The exponential well: s-states, their number and the depth needed for binding

CONVENTIONS AND STATEMENT

At "s-state". A particle of constant mass m obeys the nonrelativistic Schrödinger equation in three dimensions with the potential V(r) = −V₀ exp(−r/a), where V₀ > 0 and a > 0. A bound state here means a normalisable solution with energy E = −ħ²κ²/(2m) and κ > 0. For angular momentum l = 0 write ψ = u(r)/(r√(4π)) with u real. The norm is then ∫₀^∞ u² dr, and

−(ħ²/2m) d²u/dr² − V₀ exp(−r/a) u = E u.

At "u(0) = 0". Normalisability does not supply this condition, because ∫u² dr can be finite with u(0) ≠ 0. In that case, however, ψ behaves as 1/r at the origin. Since ∇²(1/r) = −4πδ³(r), the kinetic term then contains a delta function, which no other term can cancel when V is bounded. Hence u(0) = 0.

At "in scaled variables". Define

ρ = r/a, g = 2mV₀a²/ħ², β = 2√g = 2a√(2mV₀)/ħ, ν = 2κa.

A prime denotes the derivative of a function with respect to its own argument. With u regarded as a function of ρ, the radial equation and the energy become

u″ + g exp(−ρ) u = (ν²/4) u,  (1)

E = −ħ²ν²/(8ma²) = −V₀ν²/β².  (2)

Mass, depth and range thus enter the eigenvalue problem through the single number g.

At "Bessel function". For ν ≥ 0 and x > 0 the function J_ν is defined by

J_ν(x) = [(x/2)^ν/Γ(1+ν)] Σₙ (−x²/4)ⁿ/[n! (1+ν)ₙ],  (3)

where n runs from 0 to ∞, (1+ν)ₙ = (1+ν)(2+ν)…(n+ν) and (1+ν)₀ = 1. The positive zeros of J₀, in increasing order, are called β₁, β₂, …

At "the result". Three statements are to be proved.

(I) The bound s-states are u = A J_ν(β exp(−r/(2a))), with A a constant and ν a positive solution of J_ν(β) = 0.

(II) Their number equals the number of zeros βₙ lying strictly below β.

(III) A bound s-state exists if and only if 2mV₀a²/ħ² > β₁²/4 = 1.4458.

ROUTE A: TRANSFORMATION TO BESSEL'S EQUATION

At "substitute". Put x = β exp(−ρ/2). The factor 1/2 in the exponent makes the potential term a square, g exp(−ρ) = x²/4. The chain rule gives

d/dρ = −(x/2) d/dx, d²/dρ² = (1/4)(x² d²/dx² + x d/dx).

With u(ρ) = y(x), equation (1) multiplied by 4 is Bessel's equation, x²y″ + xy′ + (x² − ν²)y = 0, or equivalently

(xy′)′ + (x − ν²/x) y = 0.  (4)

The map reverses the interval: the origin r = 0 goes to x = β, and r → ∞ goes to x → 0. Since dr = −2a dx/x, the norm is 2a ∫₀^β y² dx/x.

At "discard the second solution". The general solution of (4) is y = A J_ν(x) + B Y_ν(x), with Y_ν the Bessel function of the second kind. This pair is independent for every ν ≥ 0, integers included. For ν > 0 and x → 0, J_ν is proportional to x^ν and therefore to exp(−κr), while Y_ν is proportional to x^(−ν) and therefore to exp(+κr). The norm is finite if and only if B = 0.

For ν = 0, J₀ tends to 1 and Y₀ grows as ln x, that is, linearly in r. No nonzero combination is then normalisable, so a solution at E = 0 is not counted as a level.

At "apply the condition at the origin". The point r = 0 is x = β, so u(0) = 0 reads

J_ν(β) = 0.  (5)

This proves (I). The argument β is fixed by the well, and the unknown in (5) is the order ν. To count the solutions we need to know how the zeros of J_ν move when the order changes.

At "the zeros depend continuously on the order". Let j(ν,n) be the n-th positive zero of J_ν; there are infinitely many for each ν ≥ 0. Each is simple, because a solution of (4) with y = y′ = 0 at a point x > 0 vanishes identically. By the implicit function theorem each zero is a smooth function of ν, and zeros neither merge nor appear in pairs. None enters from x = 0, since the sum in (3) equals 1 there. The label n is therefore preserved, and j(ν,n) is smooth for ν ≥ 0.

At "each zero exceeds the order". Take ν > 0, y = J_ν, and let j be one of its positive zeros. Multiply (4) by y and integrate by parts from 0 to j. The boundary term xyy′ vanishes at both ends, leaving

∫₀^j x y′² dx = ∫₀^j (x² − ν²) y² dx/x.

The left side is positive, so x² − ν² must be positive somewhere in the interval. Hence j(ν,n) > ν. For a level this means ν < β, and by (2) the energy lies above the bottom of the well, E > −V₀.

At "each zero rises with the order". Let w = ∂J_ν(x)/∂ν. Differentiating (4) with respect to ν gives

(xw′)′ + (x − ν²/x) w = 2νy/x.

Multiply this by y, multiply (4) by w, and subtract:

[x(yw′ − wy′)]′ = 2νy²/x.

For ν > 0 the bracket vanishes as x^(2ν) at x = 0. At x = j we have y = 0, so integration yields

−j w(j) y′(j) = 2ν ∫₀^j y² dx/x.  (6)

Along the curve on which J_ν(j) stays zero, y′(j) dj/dν + w(j) = 0. Eliminating w from (6) gives

dj/dν = {2ν/[j J_ν′(j)²]} ∫₀^j J_ν(x)² dx/x > 0.  (7)

At "count the levels". As ν increases from 0, the zero j(ν,n) starts at βₙ, rises strictly and, being larger than ν, rises without bound. The equation j(ν,n) = β therefore has one positive solution if βₙ < β and none otherwise. Different n give different ν, because the zeros of one function J_ν are distinct. This proves (II). Its case n = 1 is the condition β > β₁ = 2.4048, and with g = β²/4 this is (III).

The state with label n has n − 1 nodes at r > 0, namely the zeros j(ν,1), …, j(ν,n−1) that lie inside 0 < x < β.

At "normalise". Equation (6) with j = β already contains the norm integral. The state has unit norm when

1/A² = 2a ∫₀^β J_ν(x)² dx/x = −(aβ/ν) J_ν′(β) ∂J_ν(β)/∂ν.  (8)

At "just above threshold". The factor ν in (7) does not make the slope vanish at ν = 0, because the integral diverges in that limit. The leading term of (3) contributes (j/2)^(2ν)/Γ(1+ν)² to the product 2ν ∫₀^j J_ν² dx/x, and this tends to 1. The remaining terms give an integral that stays bounded, so their contribution tends to 0. With J₀′ = −J₁, the slope of the first zero at ν = 0 is 1/[β₁J₁(β₁)²]. To first order in β − β₁, therefore,

ν = β₁J₁(β₁)² (β − β₁).

Define the threshold depth

V_c = β₁²ħ²/(8ma²).  (9)

Then β = β₁√(V₀/V_c), so that β − β₁ = β₁(V₀ − V_c)/(2V_c) to first order. Equation (2) gives, to leading order in V₀ − V_c,

|E| = C (V₀ − V_c)²/V_c, C = [β₁J₁(β₁)²/2]² = 0.1050.  (10)

The binding energy thus sets in quadratically with the excess depth.

ROUTE B: AN INTEGRAL EQUATION AND A PHASE ANGLE

At "start from infinity". This route returns to (1) and uses no result of Route A. For any ν ≥ 0, seek a solution f = exp(−νρ/2) h(ρ) with h → 1 and h′ → 0 as ρ → ∞, and leave the condition at the origin for later. Substitution in (1) gives

h″ − νh′ = −g exp(−ρ) h.

Multiply by exp(−νρ), which makes the left side the derivative of exp(−νρ)h′, and integrate from ρ to ∞:

h′(ρ) = g ∫_ρ^∞ exp(−ν(t − ρ)) exp(−t) h(t) dt.

Integrate once more and exchange the order of the two integrations. The result is the Volterra equation

h(ρ) = 1 − g ∫_ρ^∞ K(t − ρ) exp(−t) h(t) dt,  (11)

with K(s) = [1 − exp(−νs)]/ν for ν > 0 and K(s) = s for ν = 0. Conversely, differentiating (11) twice shows that any bounded continuous solution of it satisfies the differential equation and both conditions at infinity.

At "iterate". The iteration can be done to all orders because the kernel turns an exponential into a multiple of itself. For n ≥ 1,

∫_ρ^∞ K(t − ρ) exp(−nt) dt = (1/ν)[1/n − 1/(n+ν)] exp(−nρ) = exp(−nρ)/[n(n+ν)].  (12)

The last form holds at ν = 0 as well. Insert h = Σₙ cₙ exp(−nρ) in (11) and compare the coefficients of exp(−nρ). This gives c₀ = 1 and cₙ = −g cₙ₋₁/[n(n+ν)], whence

f(ρ) = exp(−νρ/2) Σₙ (−g)ⁿ exp(−nρ)/[n! (1+ν)ₙ].  (13)

At "the series converges". Since (1+ν)ₙ ≥ n!, the n-th term of the sum is at most gⁿ/(n!)² in magnitude for all ρ ≥ 0 and ν ≥ 0. These bounds have a finite sum for every g. By the Weierstrass test the series converges uniformly, which justifies the integration term by term. Although (13) is an expansion in powers of the depth, it requires no weak potential.

At "no other solution decays". Beyond some point ρ₀ the function f has no zeros, since h → 1. Reduction of order gives a second solution there, f(ρ) times the integral of 1/f² from ρ₀ to ρ. It grows as exp(νρ/2)/ν for ν > 0 and as ρ for ν = 0. For ν > 0 a normalisable solution is consequently a multiple of f. For ν = 0, where f → 1, there is none.

At "the level condition". The remaining requirement is f(0) = 0:

1 − g/(1+ν) + g²/[2!(1+ν)(2+ν)] − g³/[3!(1+ν)(2+ν)(3+ν)] + … = 0.  (14)

Now compare (13) with the definition (3) at x = β exp(−ρ/2). There x²/4 = g exp(−ρ) and (x/2)^ν = (β/2)^ν exp(−νρ/2), so

f(ρ) = Γ(1+ν) (β/2)^(−ν) J_ν(β exp(−ρ/2)).  (15)

The prefactor is finite and positive. Condition (14) is therefore J_ν(β) = 0, and (I) is proved again.

At "introduce a phase". The count is obtained at fixed g by following an angle. Since f and f′ cannot vanish together, write

f = R sin θ, f′ = −R cos θ, R > 0,

with θ continuous in ρ. The pair (f, −f′) is a positive multiple of (h, νh/2 − h′), which tends to (1, ν/2) at infinity. Choose the branch on which θ tends to arccot(ν/2), a value above 0 and at most π/2. The uniform convergence of the series for h and h′ makes θ continuous in ν for ν ≥ 0. From (1),

θ′ = (ff″ − f′²)/R² = −cos²θ − [g exp(−ρ) − ν²/4] sin²θ.

At every zero of f this gives θ′ = −1. As ρ decreases from infinity, θ therefore crosses multiples of π upwards and cannot cross back.

Call its value at the origin Θ(ν). It follows that Θ is positive, and that the number of zeros of f at ρ > 0 equals the number of positive multiples of π strictly below Θ. The levels are the solutions of Θ(ν) = nπ with ν > 0 and n = 1, 2, …

At "the phase falls as the binding grows". Let q = ∂f/∂ν. Differentiating the definition of θ gives ∂θ/∂ν = (fq′ − f′q)/R². Equation (1) and its derivative with respect to ν give (fq′ − f′q)′ = (ν/2)f². For ν > 0 both f and q decay exponentially, together with their derivatives, so integration from 0 to ∞ yields

dΘ/dν = −[ν/(2R(0)²)] ∫₀^∞ f² dρ < 0.  (16)

At "look at the two ends". For ν ≥ β the coefficient in f″ = [ν²/4 − g exp(−ρ)] f is nowhere negative. At large ρ we have f > 0 and f′ < 0. Followed inwards, f is convex as long as it is positive, so it keeps growing and never reaches zero. Hence Θ < π for ν ≥ β.

For ν = 0, equation (13) gives f = P(g exp(−ρ)), where

P(z) = Σₙ (−z)ⁿ/(n!)² = J₀(2√z).

As ρ runs over the positive axis, the argument of P runs over 0 < z < g. The number N of zeros of f at ρ > 0 is thus the number of zeros of P below g, which is the number of βₙ below β. So N positive multiples of π lie strictly below Θ(0). By (16), Θ falls strictly from Θ(0) to a value below π, and it passes each of these multiples once. There are N levels, which proves (II).

At "the threshold number". The first level appears when g passes the first zero g_c of P, and this zero can be located from the series itself. For 0 < z < 2 the series for P′ begins with −1 and alternates with terms of decreasing size, so P decreases from P(0) = 1. For 0 < z ≤ 2 the terms of P decrease in size from n = 1 on, so successive partial sums enclose it. In particular P < (1 − z/2)², which gives P(2) < 0, and

S₃ < P < S₄, where S₃ = 1 − z + z²/(2!)² − z³/(3!)² and S₄ = S₃ + z⁴/(4!)².

The zeros of these two polynomials between 1 and 2, namely 1.4300 and 1.4468, therefore enclose g_c. Carrying the sum through n = 20 gives g_c = 1.4458. Since P(z) = J₀(2√z), this number is β₁²/4, which proves (III).

WHAT EACH ROUTE ASSUMES

At "both routes". The shared premises are one particle of constant mass, a local central potential that is a single attractive exponential for all r ≥ 0, l = 0, u(0) = 0 and a finite norm at negative energy. Both routes use the uniqueness theorem for linear second-order differential equations to exclude a double zero. Neither restricts the size of g.

At "Route A". It takes three facts from the theory of Bessel's equation: J_ν and Y_ν form a fundamental pair, Y_ν has the stated behaviour at small x, and J_ν has infinitely many positive zeros. It also uses the implicit function theorem. The exponential form enters at the first step, where one substitution turns the potential into x²/4 and d/dρ into a multiple of x d/dx. The premise l = 0 enters at the same step: a centrifugal term l(l+1)/ρ² would become l(l+1)/[4 ln²(β/x)], which has no counterpart in (4). The count rests on how the strength β needed for a given ν changes with ν.

At "Route B". It takes nothing from the theory of Bessel functions, and uses the definition (3) to name the sum it has found. Its tools are uniform convergence, reduction of order and the enclosure of an alternating series by its partial sums. The exponential form enters through (12), which reduces the iteration to a two-term recurrence. The premise l = 0 enters through K, which is built from the free solutions exp(±νρ/2). The count rests on how the phase changes with energy in one fixed well.

At "no binding at all". Both routes count s-levels, and extending (III) to all angular momenta takes one more premise, the variational principle. Suppose a bound state with l > 0 exists, and use its radial function as a trial function for l = 0. Dropping the positive centrifugal term lowers the energy expectation, which is already negative. Since V vanishes at infinity, the continuous spectrum begins at zero, so there must be an s-level. Hence for g ≤ g_c the well has no bound state of any l.

A MODEL TRAP IN A SEMICONDUCTOR

At "threshold depth of a neutral centre". Model an isoelectronic impurity, one with the same valence as the atom it replaces, as an exponential well without a Coulomb tail. Let it act on an electron in a single isotropic parabolic band, so that m is the effective mass and E is measured from the band edge. Take an assumed mass m = 0.2 mₑ, with mₑ the free-electron mass, and an assumed range a = 0.5 nm. All numbers below belong to this model.

The energy scale is ħ²/(2ma²) = 0.762 eV, and (9) gives the threshold depth V_c = 1.10 eV. By (9), doubling the range or quadrupling the mass divides this depth by 4. A well of depth 1.0 eV has β = 2.29, below β₁, and traps no electron although it is attractive everywhere. A second s-level requires β > β₂ = 5.5201, that is, a depth above (β₂/β₁)²V_c = 5.80 eV.

At "solve for the level". Each of the four depths below lies between these two thresholds and so holds one s-level. The order ν is found from (5) and, separately, from the series (14). The binding energy follows from (2), and the decay length of u is 1/κ = 2a/ν.

V₀ (eV) | β | ν from (5) | ν from (14) | binding energy (meV) | 1/κ (nm)
1.2 | 2.510 | 0.06857 | 0.06857 | 0.896 | 14.6
1.5 | 2.806 | 0.2672 | 0.2672 | 13.6 | 3.74
2.0 | 3.240 | 0.5698 | 0.5698 | 61.9 | 1.75
3.0 | 3.968 | 1.102 | 1.102 | 231 | 0.908

The leading-order law (10) gives 0.921 meV for the first row and 344 meV for the last. These are 1.03 and 1.49 times the values from the full level condition.

How far above threshold does the quadratic law remain a good guide? The figure compares (10) with the binding energy from the full condition (5) as the depth V₀ varies at fixed m = 0.2 mₑ and a = 0.5 nm, with points marking the four rows of the table. There is no level up to V_c = 1.10 eV, where both curves leave zero with zero slope; they stay close for the first few tenths of an electronvolt, and beyond that (10) increasingly overestimates the binding.

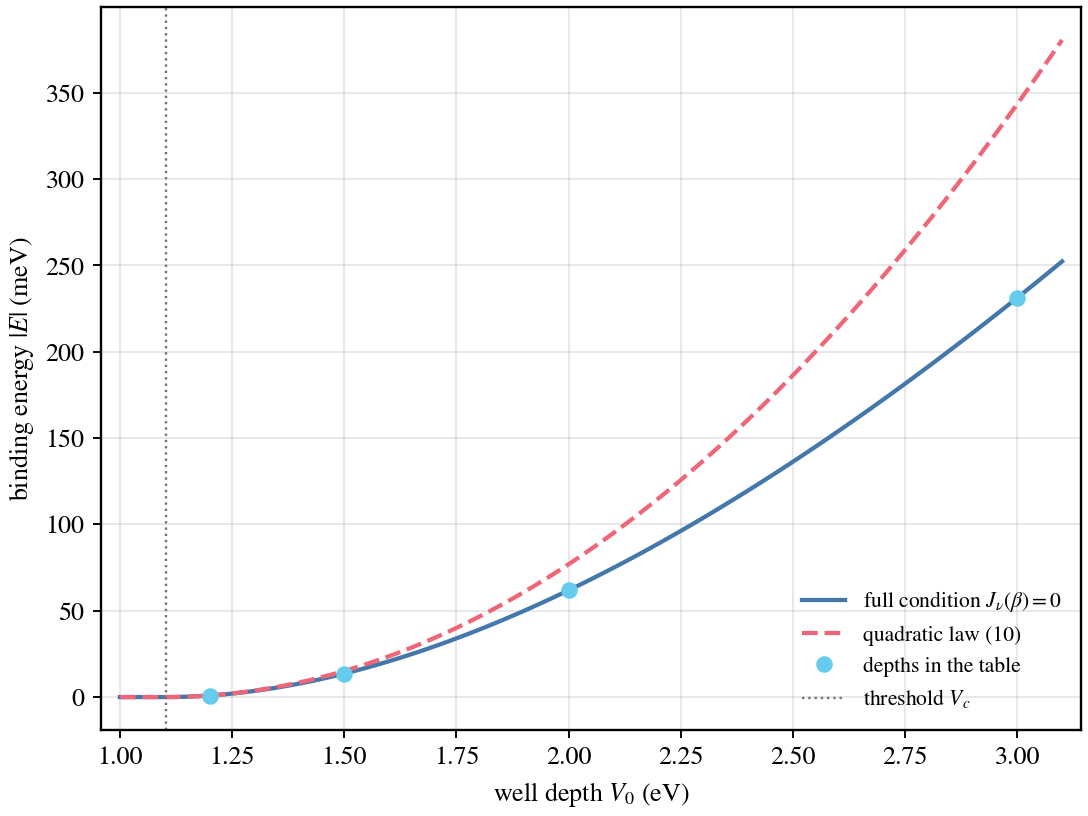

At "a short-range well can hold an extended state". The classical turning point, where V = E, lies at r = 2a ln(β/ν) by (2). Integrating u² up to that point with the normalisation (8) leaves a probability of 69 % in the classically forbidden region for the first row, against 25 % for the last. As V₀ falls to V_c, ν vanishes linearly in V₀ − V_c, so the decay length 2a/ν diverges as 1/(V₀ − V_c) while the range of the well stays at a.